# Static relaxation in the adiabatic force constant, tested on the H₂⁺ stretch

The curvature of a Born-Oppenheimer potential can be written with electronic states frozen at one geometry. The formula assumes that the electrons adjust to each nuclear position as if the nuclei stood still there. This page locates that assumption, derives the first correction for moving nuclei and evaluates it for the stretch of H₂⁺.

## The result

Let $H(Q)$ be the electronic Hamiltonian at nuclear coordinate $Q$, with the nuclear repulsion included. Its eigenstates at the reference geometry $Q_0$ are $|n\rangle$, with energies $E_n$. They are taken as real and held fixed in the electron coordinates. The state $|0\rangle$ is the non-degenerate ground state. With $x=Q-Q_0$, write

$$V=\left.\frac{\partial H}{\partial Q}\right|_{Q_0},\qquad V_{n0}=\langle n|V|0\rangle,\qquad \Delta_n=E_n-E_0 .$$

Second-order perturbation theory in $x$ gives the curvature of $E_0(Q)$:

$$K=K_0-K_v,\qquad K_0=\left.\frac{d^2}{dQ^2}\langle 0|H(Q)|0\rangle\right|_{Q_0},\qquad K_v=2\sum_{n\neq0}\frac{V_{n0}^2}{\Delta_n}.$$

The sum includes the continuum. All $\Delta_n$ are positive for the ground state, so $K_0\ge K$. A state contributes to $K_v$ only if its symmetry species is contained in $\Gamma_0\otimes\Gamma_Q$, because $V_{n0}$ vanishes otherwise.

## Where the assumption enters

To first order in $x$, the electronic state at the displaced geometry is $|0\rangle+\sum_n c_n|n\rangle$. The stationary Schrödinger equation fixes the coefficients:

$$0=\Delta_n c_n+V_{n0}\,x\quad\Rightarrow\quad c_n=-\frac{V_{n0}\,x}{\Delta_n}.$$

Inserting these $c_n$ in the energy produces $K_v$. For a vibrating molecule $x$ depends on time, and the time-dependent Schrödinger equation reads instead

$$i\hbar\,\dot c_n=\Delta_n c_n+V_{n0}\,x(t).$$

**The assumption is that the left-hand side is zero.**

## The correction for moving nuclei

The premises are now:

- The nuclei follow a classical path and feel the mean force $-\langle\partial H/\partial Q\rangle$.
- $Q_0$ is the equilibrium geometry, so $V_{00}=0$.
- The amplitude is small enough for linear response.
- $\hbar\omega$ is smaller than every $\Delta_n$ that enters the sum.

**Step 1: electronic response.** For $x=x_0\cos\omega t$, the solution that oscillates with the nuclei is

$$c_n=-V_{n0}\,x_0\,\frac{\Delta_n\cos\omega t-i\hbar\omega\sin\omega t}{\Delta_n^2-\hbar^2\omega^2}.$$

**Step 2: force.** To first order in $x_0$ the mean force is $-K_0x-2\sum_n V_{n0}\,\mathrm{Re}\,c_n$. This equals $-K(\omega)\,x$ with

$$K(\omega)=K_0-2\sum_{n\neq0}\frac{V_{n0}^2\,\Delta_n}{\Delta_n^2-\hbar^2\omega^2}.$$

At $\omega=0$ the static $K$ returns.

**Step 3: expansion.** The identity

$$\frac{\Delta}{\Delta^2-\hbar^2\omega^2}=\frac1\Delta+\frac{\hbar^2\omega^2}{\Delta^3}+\frac{\hbar^4\omega^4}{\Delta^3(\Delta^2-\hbar^2\omega^2)}$$

separates the first correction from the remainder:

$$K(\omega)=K-m_x\omega^2-\dots,\qquad m_x=2\hbar^2\sum_{n\neq0}\frac{V_{n0}^2}{\Delta_n^3}.$$

If $\Delta_1$ is the smallest gap in the sum, the remainder is at most $\hbar^2\omega^2/(\Delta_1^2-\hbar^2\omega^2)$ times the term $m_x\omega^2$.

**Step 4: free vibration.** For a nuclear mass $\mu$ the condition is $\mu\omega^2=K(\omega)$. With the first correction kept,

$$\omega^2=\frac{K}{\mu+m_x}.$$

The quantity $m_x$ has the dimension of a mass and acts as one. Someone who reads a force constant from the frequency with the bare mass obtains

$$K_{\rm app}=\mu\omega^2=K\,\frac{\mu}{\mu+m_x},\qquad \frac{K_{\rm app}-K}{K}=-\frac{m_x}{\mu+m_x}.$$

The correction lowers the apparent force constant, since every term of $m_x$ is positive or zero.

The imaginary part of $c_n$ shows where this inertia comes from. To lowest order in $\omega$ it is $-\hbar V_{n0}\dot x/\Delta_n^2$, so it follows the velocity. Its energy is

$$\sum_n\Delta_n(\mathrm{Im}\,c_n)^2=\tfrac12 m_x\dot x^2 ,$$

which is the kinetic energy of electrons carried along by the nuclei.

## A check with springs

Let an electron of mass $m$ at position $q$ be tied to a nucleus at $Q$ by a spring $\kappa_1$, and to a fixed wall by a spring $\kappa_2$. Then

$$H=\frac{p^2}{2m}+\tfrac12\kappa_1(q-Q)^2+\tfrac12\kappa_2q^2 .$$

At $Q_0=0$ the electron oscillates at $\Omega$ with $m\Omega^2=\kappa_1+\kappa_2$, and $V=-\kappa_1q$. Only the first excited state couples, with $V_{10}^2=\kappa_1^2\hbar/(2m\Omega)$ and $\Delta_1=\hbar\Omega$. The formulas give

$$K=\kappa_1-\frac{\kappa_1^2}{\kappa_1+\kappa_2}=\frac{\kappa_1\kappa_2}{\kappa_1+\kappa_2},\qquad m_x=m\left(\frac{\kappa_1}{\kappa_1+\kappa_2}\right)^2 .$$

The static $K$ is that of two springs in series. The factor in $m_x$ is the squared ratio of electron displacement to nuclear displacement. Without the wall spring the electron follows the nucleus fully, and $m_x=m$.

## H₂⁺: setting up the calculation

The protons sit at $\pm R/2$ on the $z$ axis, and $Q=R$. The ground state is symmetric under inversion, so the forces on the protons are opposite and their midpoint stays at rest. The relative motion has $\mu=m_p/2$. The stretch is totally symmetric, hence only $\Sigma_g^+$ states enter the sums.

From here on, Hartree atomic units are used: lengths in $a_0$, energies in $E_h$, masses in $m_e$, and $\hbar=1$.

**A convenient frame.** In fixed electron coordinates $V$ is singular at the protons. Stretching the electron coordinates with the bond removes the difficulty. Let $T$ be the kinetic energy and $U$ the full Coulomb energy at the equilibrium distance $R_e$. The stretched Hamiltonian is

$$H_s(R)=\left(\frac{R_e}{R}\right)^2T+\frac{R_e}{R}\,U .$$

It is unitarily equivalent to $H(R)$ and therefore has the same $E_0(R)$ and the same $K$. Its first derivative at $R_e$ is $W=-(2T+U)/R_e$. At equilibrium $\langle W\rangle=0$, so $\langle T\rangle=-E_0$, and the curvature splits as

$$K=K_0^s-K_v^s,\qquad K_0^s=\frac{\langle 6T+2U\rangle}{R_e^2}=-\frac{2E_0}{R_e^2},\qquad K_v^s=2\sum_{n\neq0}\frac{W_{n0}^2}{\Delta_n}.$$

The two parts belong to states frozen in the stretched frame. Their difference $K$ is the same in both frames.

**Back to fixed coordinates.** The time-dependent equation above holds for electron coordinates that do not move with the bond, so $m_x$ needs the original $V_{n0}$. With $D=\mathbf r\cdot\nabla+\tfrac32$ and $\mathbf r$ measured from the midpoint, differentiating the stretching transformation gives $W=V+(DH-HD)/R_e$. Between eigenstates this becomes

$$V_{n0}=W_{n0}+\frac{\Delta_n}{R_e}D_{n0}.$$

**Basis.** In the coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, the functions are

$$(\xi-1)^k\,\eta^{2l}\,e^{-\alpha(\xi-1)},\qquad k=0,\dots,4,\quad l=0,\dots,3,$$

with an assumed exponent $\alpha=1.5$. All matrix elements of $T$, $U$, $D$ and the overlap reduce to elementary integrals, because the volume element carries the factor $\xi^2-\eta^2$. The equilibrium distance follows from one Newton step, $R_e=R_1-E_0'(R_1)/E_0''(R_1)$, started at $R_1=2$. Its derivatives are central differences with the step 0.002 $a_0$. The sums over states run over all eigenstates in this basis.

The sums and $K_0^s$ are evaluated as central differences of eigenvalues. The steps are 0.01 $a_0$ in the coefficient of $W$, 0.05 $E_h$ in a common shift of the energy denominators, and 0.001 $a_0^2$ in the coefficient of $H_s''(R_e)$. For the smaller basis used as a check below, $K$ is the second difference of $E_0(R)$ with the step 0.02 $a_0$.

## H₂⁺: the size of the correction

| Quantity | Value |
|---|---|
| $R_e$ | 1.997 $a_0$ |
| $E_0(R_e)$ | −0.60263 $E_h$ |
| $K_0^s$ | 0.3022 $E_h/a_0^2$ |
| $K_v^s$ | 0.1992 $E_h/a_0^2$ |
| $K$ | 0.1030 $E_h/a_0^2$ |
| $\mu$ | 918.08 $m_e$ |
| $m_x$ | 0.173 $m_e$ |
| $(K_{\rm app}-K)/K$ | −0.0189 % |

In other units $K$ is 10.01 eV/Å², and the correction $K_{\rm app}-K$ is −0.00189 eV/Å².

The harmonic wavenumber from $K$ and $\mu$ is 2324.4 cm⁻¹. Electronic inertia shifts it by −0.219 cm⁻¹.

Two numbers control the calculation:

- **Expansion in frequency.** The vibrational quantum is $\hbar\omega=0.0106\,E_h$, and the smallest gap in the basis is $\Delta_1=0.745\,E_h$. The bound of Step 3 then limits the remainder to 0.020 % of the first correction.
- **Basis size.** Removing the highest power of $\xi-1$ and the highest power of $\eta$ at the same $R_e$ changes $m_x$ by 0.029 % and $K$ by 0.0028 %.

## What the comparison says

Two different effects are at work, and H₂⁺ separates them. Static relaxation removes 65.9 % of the frozen-state curvature in the stretched frame. Electronic inertia changes the apparent force constant by the much smaller fraction in the last row of the table.

The mass dependence also differs. For fixed $H(Q)$, both $K$ and $m_x$ are purely electronic and do not contain $\mu$. The relative correction $-m_x/(\mu+m_x)$ therefore shrinks when the nuclei are made heavier, while the static reduction $K_v$ stays the same.

The inertial correction falls almost as $1/\mu$, while the static reduction stays level far above it. The figure shows $|K_{\rm app}-K|/K$ and $K_v^s/K_0^s$ against the nuclear mass on logarithmic axes, with the electronic Hamiltonian of H₂⁺ and $R_e$ held fixed, so that $m_x=0.173\,m_e$ throughout. The vertical line marks the mass $\mu$ of H₂⁺ itself.

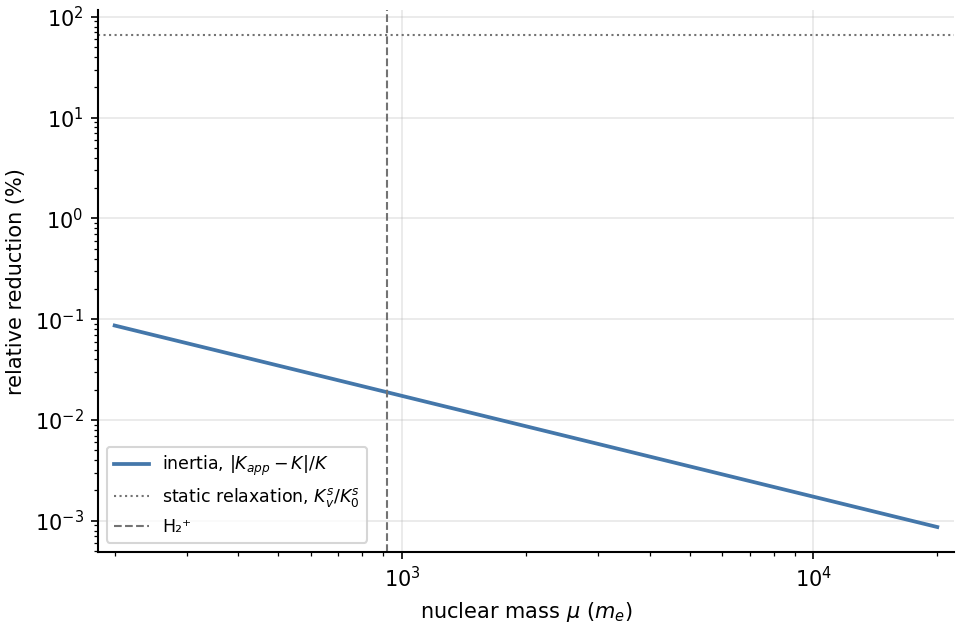

These values rest on classical nuclei.